# Allan-deviation floor of a sensor with white, flicker and random-walk bias

## Statement

Let $b(t)$ be the bias of a sensor, in units of the measured quantity, and let $\bar b_1,\bar b_2$ be its averages over two adjacent intervals of length $\tau$. The Allan variance is

$$\sigma^2(\tau)=\tfrac12\left\langle(\bar b_2-\bar b_1)^2\right\rangle ,$$

where the brackets denote an ensemble average. The Allan deviation is $\sigma(\tau)$. All spectral densities below are one-sided, with $f>0$ in cycles per unit time. Let the bias consist of three mutually uncorrelated parts with total spectral density

$$S_b(f)=2N^2+\frac{B^2}{\pi f}+\frac{K^2}{2\pi^2f^2},\qquad N,B,K>0 .$$

Then

$$\sigma^2(\tau)=\frac{N^2}{\tau}+\frac{2\ln2}{\pi}B^2+\frac{K^2\tau}{3},$$

and the least value and its place are

$$\sigma_{\min}^2=\frac{2\ln2}{\pi}B^2+\frac{2NK}{\sqrt3},\qquad \tau_*=\frac{\sqrt3\,N}{K}.$$

The minimum lies above the flicker floor $\sigma_{\rm fl}=B\sqrt{2\ln2/\pi}$. A flicker coefficient obtained by dividing $\sigma_{\min}$ by $\sqrt{2\ln2/\pi}$ is therefore too large.

For an acceleration bias, $B$ is an acceleration, $N$ an acceleration times the square root of time, and $K$ an acceleration divided by the square root of time. Problems 1 to 4 prove the three-term law, Problems 5 and 6 treat its minimum, and Problems 7 and 8 apply it to a vacuum-packaged resonant accelerometer.

## Problem 1: the Allan variance as a filter

Express $\sigma^2(\tau)$ through the spectral density $S_b(f)$.

**Solution.** The result is

$$\sigma^2(\tau)=2\int_0^\infty S_b(f)\,\frac{\sin^4(\pi f\tau)}{(\pi f\tau)^2}\,df .$$

*Proof.* Take first a stationary bias of zero mean, for which

$$\langle b(t)b(t')\rangle=\int_0^\infty S_b(f)\cos[2\pi f(t-t')]\,df .$$

Place the boundary between the two intervals at $t=0$. The difference of the averages is $D=\int g(t)b(t)\,dt$, with $g=-1/\tau$ on $(-\tau,0)$, $g=1/\tau$ on $(0,\tau)$ and $g=0$ elsewhere. Inserting the correlation function gives

$$\langle D^2\rangle=\int_0^\infty S_b(f)\,|G(f)|^2\,df,\qquad G(f)=\int g(t)e^{-2\pi ift}\,dt .$$

Since $g$ is odd, the sine part of the exponential remains:

$$G(f)=-\frac{2i}{\tau}\int_0^\tau\sin(2\pi ft)\,dt=-\frac{2i}{\tau}\,\frac{1-\cos(2\pi f\tau)}{2\pi f}=-2i\,\frac{\sin^2(\pi f\tau)}{\pi f\tau}.$$

Half of $|G|^2$ is the stated weight.

Flicker and random-walk spectra are understood as limits: the density is set to zero below a frequency $f_l$, and then $f_l\to0$. From $|\sin y|\le|y|$ follows $|G|^2\le4(\pi f\tau)^2$. The product $S_b|G|^2$ thus stays bounded near $f=0$ even for $S_b\propto f^{-2}$, and the limit is finite. The white spectrum is likewise the limit of a spectrum with an upper cut-off that tends to infinity. $\blacksquare$

Because uncorrelated parts have additive spectra, their Allan variances add. The three parts can be treated one at a time.

## Problem 2: white bias

Find the Allan variance for $S_b=2N^2$.

**Solution.** The result is $\sigma^2(\tau)=N^2/\tau$.

*Proof.* Plancherel's theorem applies to the square-integrable function $g$ of Problem 1:

$$\int_{-\infty}^{\infty}|G(f)|^2\,df=\int g(t)^2\,dt=2\tau\cdot\frac1{\tau^2}=\frac2\tau .$$

The integrand on the left is even, so the integral over positive frequencies is $1/\tau$. Hence

$$\sigma^2(\tau)=\frac12\cdot2N^2\cdot\frac1\tau=\frac{N^2}{\tau}.\qquad\blacksquare$$

With $y=\pi f\tau$ the same calculation states that $\int_0^\infty y^{-2}\sin^4y\,dy=\pi/4$.

The factor of two in $S_b=2N^2$ belongs to the one-sided convention. A white one-sided amplitude density $\sqrt{S_b}$ gives $N=\sqrt{S_b/2}$.

## Problem 3: flicker bias

Find the Allan variance for $S_b=B^2/(\pi f)$.

**Solution.** The result is $\sigma^2(\tau)=(2\ln2/\pi)B^2$, independent of $\tau$.

*Proof.* With $y=\pi f\tau$ and $df/f=dy/y$, the formula of Problem 1 becomes

$$\sigma^2(\tau)=\frac{2B^2}{\pi}\,J,\qquad J=\int_0^\infty\frac{\sin^4y}{y^3}\,dy .$$

The averaging time has dropped out. To evaluate $J$, integrate by parts twice. The boundary terms contain $\sin^4y/y^2$ and $\sin^3y\cos y/y$, which vanish at both ends, so

$$J=\frac12\int_0^\infty\frac{1}{y}\,\frac{d^2}{dy^2}\sin^4y\,dy .$$

From $\sin^4y=(3-4\cos2y+\cos4y)/8$ the second derivative is $2(\cos2y-\cos4y)$. Therefore

$$J=\int_0^\infty\frac{\cos2y-\cos4y}{y}\,dy .$$

Start the integral at $\varepsilon>0$ and rescale the variable in each term. The two integrals then have the same integrand, and their difference is

$$\int_{2\varepsilon}^{4\varepsilon}\frac{\cos v}{v}\,dv\;\longrightarrow\;\ln2\qquad(\varepsilon\to0),$$

because $\cos v\to1$ on the shrinking interval. Thus $J=\ln2$. $\blacksquare$

The flicker floor is $\sigma_{\rm fl}=\sqrt{2\ln2/\pi}\,B$, with the numerical factor 0.664. The coefficient $B$ and the plateau it produces are two different numbers.

## Problem 4: random-walk bias

Find the Allan variance for $S_b=K^2/(2\pi^2f^2)$, and give the meaning of $K$ in time.

**Solution.** The result is $\sigma^2(\tau)=K^2\tau/3$. The bias obeys $db/dt=Kw(t)$ with $\langle w(t)w(t')\rangle=\delta(t-t')$, so the variance of its change over a time $t$ is $K^2t$.

*Proof.* The noise $w$ has a one-sided density of two. Integration in time divides a spectral density by $(2\pi f)^2$, which gives $K^2\cdot2/(2\pi f)^2=K^2/(2\pi^2f^2)$, as required. The change of $b$ over a time $t$ is $K\int_0^tw\,dt'$, whose variance is $K^2t$.

With $y=\pi f\tau$, Problem 1 gives

$$\sigma^2(\tau)=\frac{K^2\tau}{\pi}\int_0^\infty\frac{\sin^4y}{y^4}\,dy .$$

The triangle $\Lambda(t)=1-|t|$ on $(-1,1)$, zero elsewhere, has the Fourier transform $\sin^2(\pi f)/(\pi f)^2$. By Plancherel's theorem,

$$\int_{-\infty}^{\infty}\frac{\sin^4(\pi f)}{(\pi f)^4}\,df=2\int_0^1(1-t)^2\,dt=\frac23 .$$

Setting $y=\pi f$ and halving the range turns this into $\int_0^\infty y^{-4}\sin^4y\,dy=\pi/3$. Hence $\sigma^2=K^2\tau/3$. $\blacksquare$

Adding the Allan variances of the three parts proves the three-term law.

## Problem 5: the least Allan variance

Find the minimum of the three-term law over $\tau>0$, and find how fast the variance rises on either side.

**Solution.** The minimum is $\sigma_{\min}^2=(2\ln2/\pi)B^2+2NK/\sqrt3$ at $\tau_*=\sqrt3\,N/K$. At $\tau=r\tau_*$,

$$\sigma^2(r\tau_*)-\sigma_{\min}^2=\frac{NK}{\sqrt3}\left(\sqrt r-\frac1{\sqrt r}\right)^2 .$$

*Proof.* The flicker term does not depend on $\tau$. Complete the square in the other two:

$$\frac{N^2}{\tau}+\frac{K^2\tau}{3}=\left(\frac{N}{\sqrt\tau}-K\sqrt{\frac\tau3}\right)^2+\frac{2NK}{\sqrt3}.$$

The square is non-negative and vanishes exactly when $N/\sqrt\tau=K\sqrt{\tau/3}$, that is, at $\tau=\sqrt3N/K$. This gives the minimum and shows that it is unique. At $\tau=r\tau_*$ the white term equals $NK/(\sqrt3\,r)$ and the random-walk term equals $rNK/\sqrt3$. Subtracting $2NK/\sqrt3$ from their sum leaves $(NK/\sqrt3)(r+1/r-2)$, which is the stated square. $\blacksquare$

At $\tau_*$ the white and random-walk terms are equal, each being $NK/\sqrt3$. At half or twice $\tau_*$ the variance exceeds its minimum by $NK/(2\sqrt3)$, one quarter of the excess $2NK/\sqrt3$ that the minimum itself has over the flicker term.

If $K=0$ and $N>0$, the variance falls towards the flicker term as $\tau\to\infty$ without reaching it. If $N=0$ and $K>0$, it approaches that term as $\tau\to0$. With both coefficients positive, the variance stays at least $2NK/\sqrt3$ above the flicker term at every averaging time.

## Problem 6: reading the flicker coefficient from the minimum

A curve that follows the three-term law has its minimum $\sigma_{\min}$ at $\tau_*$, and its white coefficient $N$ is known from the short-time branch. Find $K$ and $B$. Compare $B$ with the estimate $B_0=\sigma_{\min}/\sqrt{2\ln2/\pi}$, which assigns the whole minimum to flicker.

**Solution.** The coefficients are

$$K=\frac{\sqrt3\,N}{\tau_*},\qquad B^2=\frac{\pi}{2\ln2}\left(\sigma_{\min}^2-\frac{2N^2}{\tau_*}\right),$$

and the estimate is too large by the factor

$$\frac{B_0}{B}=\sqrt{1+\frac{\pi NK}{\sqrt3\,\ln2\;B^2}}>1 .$$

*Proof.* The white coefficient follows from $N^2=\lim_{\tau\to0}\tau\sigma^2(\tau)$, since the other two terms vanish in this limit. The expression for $K$ is the position of the minimum solved for $K$. Inserting it into the excess gives $2NK/\sqrt3=2N^2/\tau_*$. Subtraction from $\sigma_{\min}^2$ leaves $(2\ln2/\pi)B^2$, which yields $B$. Finally,

$$\frac{B_0^2}{B^2}=\frac{\sigma_{\min}^2}{(2\ln2/\pi)B^2}=1+\frac{2NK/\sqrt3}{(2\ln2/\pi)B^2},$$

and the last fraction simplifies to $\pi NK/(\sqrt3\ln2\,B^2)$. $\blacksquare$

The comparison has to be made between like quantities. The minimum $\sigma_{\min}$ exceeds the flicker floor $\sigma_{\rm fl}$, and $B_0$ exceeds $B$. The unscaled number $\sigma_{\min}$, however, is smaller than $B$ whenever

$$\frac{2NK}{\sqrt3}<\left(1-\frac{2\ln2}{\pi}\right)B^2 ,$$

as follows by setting $\sigma_{\min}^2<B^2$.

## Problem 7: coefficients of a resonant accelerometer

A proof mass $m$ on a suspension with angular resonance frequency $\omega_p$ and quality factor $Q$ loads a vibrating beam. The beam frequency is $\nu=\nu_0+\Gamma a+\delta\nu$, where $a$ is the acceleration and $\Gamma$ the scale factor. The frequency noise $\delta\nu$ has the one-sided density $S_\nu=c_0+c_1/f+c_2/f^2$. The suspension has viscous damping and is in classical thermal equilibrium at temperature $T$. The proof mass responds quasi-statically on the time scale of the averages, and its thermal motion is uncorrelated with $\delta\nu$. Find $N$, $B$ and $K$ of the acceleration bias.

**Solution.** The coefficients are

$$N^2=\frac{2k_BT\omega_p}{mQ}+\frac{c_0}{2\Gamma^2},\qquad B^2=\frac{\pi c_1}{\Gamma^2},\qquad K^2=\frac{2\pi^2c_2}{\Gamma^2}.$$

*Proof.* The displacement $x$ of the proof mass obeys

$$m\ddot x+\frac{m\omega_p}{Q}\dot x+m\omega_p^2x=F(t),$$

where the thermal force $F$ is white with density $S_F$. With $r=2\pi f/\omega_p$,

$$\langle x^2\rangle=\frac{S_F}{m^2\omega_p^4}\,\frac{\omega_p}{2\pi}\,I,\qquad I=\int_0^\infty\frac{dr}{(1-r^2)^2+r^2/Q^2}.$$

The substitution $r\to1/r$ gives the same integral with $r^2$ in the numerator. Add the two forms, divide numerator and denominator by $r^2$, and put $v=r-1/r$:

$$2I=\int_{-\infty}^{\infty}\frac{dv}{v^2+1/Q^2}=\pi Q .$$

So $I=\pi Q/2$ and $\langle x^2\rangle=S_FQ/(4m^2\omega_p^3)$. Equipartition demands $m\omega_p^2\langle x^2\rangle=k_BT$, hence

$$S_F=\frac{4k_BTm\omega_p}{Q}.$$

A force $F$ acts on the proof mass as an acceleration of magnitude $F/m$, which has the density $4k_BT\omega_p/(mQ)$. A frequency error $\delta\nu$ is read as the acceleration $\delta\nu/\Gamma$. The bias density is therefore

$$S_b=\frac{4k_BT\omega_p}{mQ}+\frac{1}{\Gamma^2}\left(c_0+\frac{c_1}{f}+\frac{c_2}{f^2}\right).$$

Comparison with $2N^2+B^2/(\pi f)+K^2/(2\pi^2f^2)$ gives the three coefficients. $\blacksquare$

In this model the vacuum enters through $Q$, and $Q$ enters through $N$. Insertion into Problem 5 gives

$$\sigma_{\min}^2=\frac{2\ln2}{\pi}B^2+\frac{2}{\sqrt3}\,K\sqrt{\frac{2k_BT\omega_p}{mQ}+\frac{c_0}{2\Gamma^2}} .$$

A higher $Q$ lowers the minimum and shortens $\tau_*$. As $Q\to\infty$ the white noise of the beam frequency remains, and with $c_0,c_2>0$ the minimum stays above the flicker floor.

## Problem 8: the floor of a vacuum-packaged device

Apply the result to a model accelerometer at 300 K. Its assumed parameters are:

- proof mass $m$: 10⁻⁷ kg
- suspension frequency $\omega_p/2\pi$: 3000 Hz
- quality factor $Q$ in the vacuum package: 1000
- scale factor $\Gamma$: 200 Hz per $g_n$
- white frequency noise $c_0$: 4 × 10⁻⁸ Hz²/Hz
- flicker frequency noise $c_1$: 4 × 10⁻¹⁰ Hz²
- random-walk frequency noise $c_2$: 1.6 × 10⁻¹³ Hz³

The unit $g_n$ is the standard acceleration 9.80665 m/s², and µ$g_n$ is one millionth of it. Find the Allan-deviation floor, its averaging time, and the error made by assigning the floor to flicker. Then repeat the calculation for an assumed poorer vacuum with $Q$ equal to 10, and for $Q\to\infty$, with all other parameters unchanged.

**Solution.** The least Allan deviation is 0.146 µ$g_n$, reached at an averaging time of 140 s. It exceeds the flicker floor by 23.8 percent.

*Calculation.* Problem 7 gives the coefficients

- $N$ = 0.718 µ$g_n$ s$^{1/2}$
- $B$ = 0.177 µ$g_n$
- $K$ = 0.00889 µ$g_n$ s$^{-1/2}$

The thermal force alone would give a white coefficient of 0.127 µ$g_n$ s$^{1/2}$, and the beam frequency noise alone 0.707 µ$g_n$ s$^{1/2}$. Their squares add to $N^2$.

The two parts of the least variance are

- flicker, $(2\ln2/\pi)B^2$: 0.0139 (µ$g_n$)²
- white and random walk together, $2NK/\sqrt3$: 0.00737 (µ$g_n$)²

The root of their sum is the floor stated above, while the flicker floor alone is 0.118 µ$g_n$. At half the optimum averaging time the Allan deviation is 0.152 µ$g_n$, by the rule of Problem 5.

The plot below shows the Allan deviation against the averaging time for $Q$ equal to 1000, together with the separate white, flicker and random-walk contributions. The full curve has its minimum of 0.146 µ$g_n$ at $\tau_*$, where the white and random-walk contributions cross, and it stays above the flicker floor of 0.118 µ$g_n$ throughout.

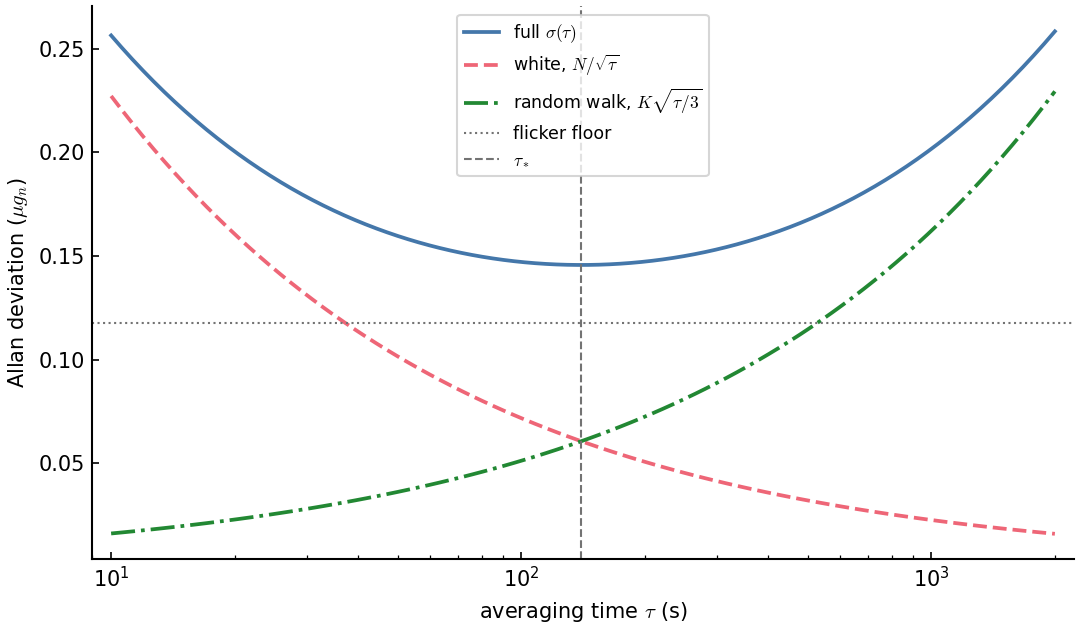

Assigning the whole minimum to flicker gives $B_0$ = 0.219 µ$g_n$ in place of $B$ = 0.177 µ$g_n$. Subtracting $2N^2/\tau_*$ from $\sigma_{\min}^2$ before the division, as in Problem 6, restores the correct $B$. The unscaled minimum is smaller than $B$ here, so quoting it directly as the coefficient $B$ would err in the opposite direction.

The three quality factors compare as follows.

| $Q$ | $N$ in µ$g_n$ s$^{1/2}$ | $\tau_*$ in s | $\sigma_{\min}$ in µ$g_n$ |
|---|---|---|---|
| 10 | 1.46 | 284 | 0.170 |
| 1000 | 0.718 | 140 | 0.146 |
| $\infty$ | 0.707 | 138 | 0.145 |

The better vacuum lowers the floor and brings it to a shorter averaging time. Even the last row lies above the flicker floor of 0.118 µ$g_n$, because the white noise of the beam frequency and the random walk still set the excess $2NK/\sqrt3$. These values are those of the model with its assumed parameters. $\blacksquare$